## Problem

A model catalyst bed removes C₂F₆ from a diluted chamber-clean exhaust. The catalyst sinters, and the bed temperature is raised so that the conversion stays at its initial value.

**Conventions and premises**

- The activity $a$ is the rate constant of the aged catalyst divided by that of the fresh catalyst at the same temperature. Initially $a=1$.
- The reaction rate per catalyst mass is $k(T)\,a\,yP$, where $y$ is the mole fraction of C₂F₆ and $P$ the total pressure.
- The bed is in plug flow, with uniform temperature, pressure and activity. The total molar flow $F$, the pressure $P$ and the catalyst mass $W$ are constant. Gas transit is so short that $a$ and $T$ are fixed during it.
- Sintering follows $da/dt=-k_d(T)\,a$. Both $k$ and $k_d$ obey the Arrhenius law with constant prefactors and activation energies $E$ and $E_d$.

**Data**

| Quantity | Value |
|---|---|
| Initial temperature $T_0$ | 950 K |
| Highest permitted temperature $T_{max}$ | 1020 K |
| Initial conversion $X_0$ | 0.99 |
| Activation energies $E=E_d$ (assumed) | 150 kJ/mol |
| Sintering constant $k_{d0}=k_d(T_0)$ (assumed) | 5 × 10⁻⁸ s⁻¹ |

**Find**

1. the temperature programme and the life $t_L$, at which $T_{max}$ is reached;
2. the temperature at half the life, and the heating rates at the start and the end;
3. the conversion at time $t_L$ if the bed had stayed at $T_0$.

## Solution

### Step 1: What must be held constant?

**Predict:** which combination of $k$ and $a$ fixes the conversion?

The balance on C₂F₆ along the catalyst mass $w$ is

$$F\frac{dy}{dw}=-k\,a\,P\,y .$$

Integration from $w=0$ to $W$ gives

$$-\ln(1-X)=\frac{k\,a\,P\,W}{F}.$$

Since $P$, $W$ and $F$ are constant, constant conversion requires $k(T)\,a=k(T_0)$.

### Step 2: How fast does the activity fall?

Let $m=E_d/E$. The Arrhenius laws give

$$\frac{k_d(T)}{k_{d0}}=\left[\frac{k(T)}{k(T_0)}\right]^m=a^{-m}.$$

**Predict:** with $m=1$, will $a$ fall exponentially or linearly?

Substitution into the sintering law yields

$$\frac{da}{dt}=-k_{d0}\,a^{1-m}\quad\Rightarrow\quad a^m=1-m\,k_{d0}\,t .$$

For $m=1$ the factor $a$ cancels, and the fall is linear: $a=1-k_{d0}t$.

### Step 3: The programme and the life

Taking the logarithm of $k(T)/k(T_0)=1/a$ gives

$$\frac1T=\frac1{T_0}+\frac RE\ln a=\frac1{T_0}+\frac RE\ln(1-k_{d0}t).$$

At $T_{max}$ the activity is $a_L=k(T_0)/k(T_{max})$, so

$$t_L=\frac{1-a_L^m}{m\,k_{d0}}\;\longrightarrow\;\frac{1-a_L}{k_{d0}}\quad(m=1).$$

Now insert the data. The ratio $E/R$ is 18041 K, and

$$a_L=\exp\left[-\frac ER\left(\frac1{T_0}-\frac1{T_{max}}\right)\right]$$

equals 0.272. The life is therefore

$t_L$ = (1 − 0.272) / (5 × 10⁻⁸ s⁻¹) = 1.46 × 10⁷ s, or 169 days.

### Step 4: The shape of the programme

**Predict:** the activity falls linearly. At half the life, has the temperature made half its rise?

The activity is then $(1+a_L)/2$ = 0.636, and the programme gives $T$ = 973.2 K. The rise so far is 23.2 K out of 70 K, which is less than half.

Differentiating the programme shows why:

$$\frac{dT}{dt}=\frac{R\,T^2}{E}\,\frac{k_{d0}}{a}.$$

As $T$ rises and $a$ falls, both changes increase the heating rate. It grows from 0.216 K/day at the start to 0.917 K/day at $t_L$.

Step 4 is illustrated by the temperature programme over the life of the bed, plotted for $T_0$ = 950 K, $E=E_d$ = 150 kJ/mol and $k_{d0}$ = 5 × 10⁻⁸ s⁻¹, beside uniform heating between the same end points. The programme steepens all the way and stays below the straight line in between, so at half the life less than half the rise has been made.

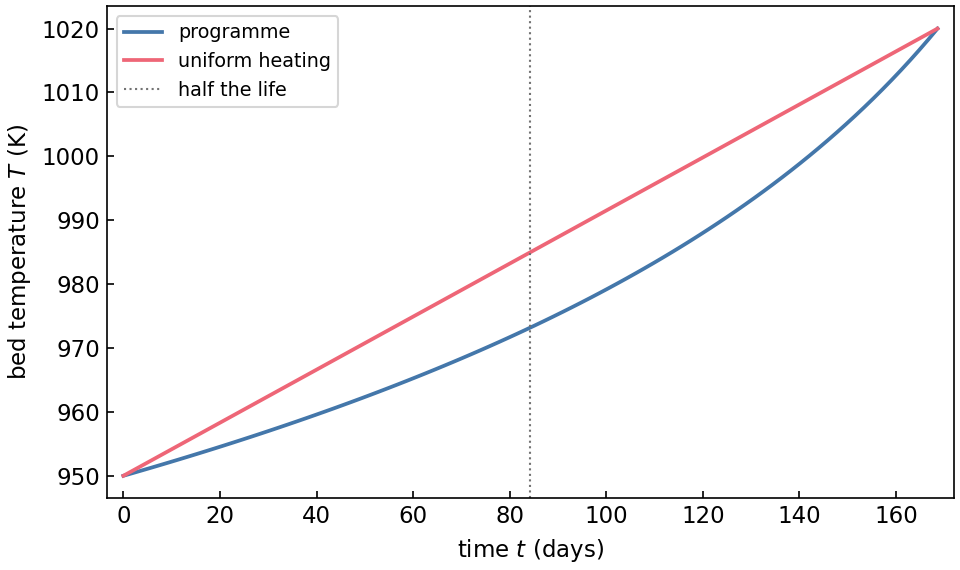

### Step 5: What if the bed had stayed at $T_0$?

**Predict:** at time $t_L$, would the unheated catalyst be more or less active than the heated one? Would it convert more or less?

At constant $T_0$ the sintering law gives $a_{iso}=e^{-k_{d0}t_L}$ = 0.483. This exceeds $a_L$ = 0.272, because the heated catalyst sinters faster.

With $k$ fixed at $k(T_0)$, the balance of Step 1 gives $-\ln(1-X)=-a_{iso}\ln(1-X_0)$, hence

$$X_{iso}=1-(1-X_0)^{a_{iso}},$$

which is 0.892. The unheated bed is more active in the sense of $a$, yet it converts less than the heated bed, which still holds 0.99. The conversion depends on $ka$, and heating has raised $k$ by the factor $1/a_L$ = 3.68.

## Answer

1. $1/T=1/T_0+(R/E)\ln(1-k_{d0}t)$ for $0\le t\le t_L$, with $t_L$ = 169 days.
2. At half the life $T$ = 973.2 K; the heating rate is 0.216 K/day at the start and 0.917 K/day at the end.
3. Without heating, the conversion at $t_L$ would be 0.892.

These values belong to the model with its assumed $E$, $E_d$ and $k_{d0}$.

**One last prediction:** can a higher $T_{max}$ extend the life without limit? Since $a_L>0$, the formula for $m=1$ gives $t_L<1/k_{d0}$, so in this model the life stays below 2.00 × 10⁷ s whatever $T_{max}$ is.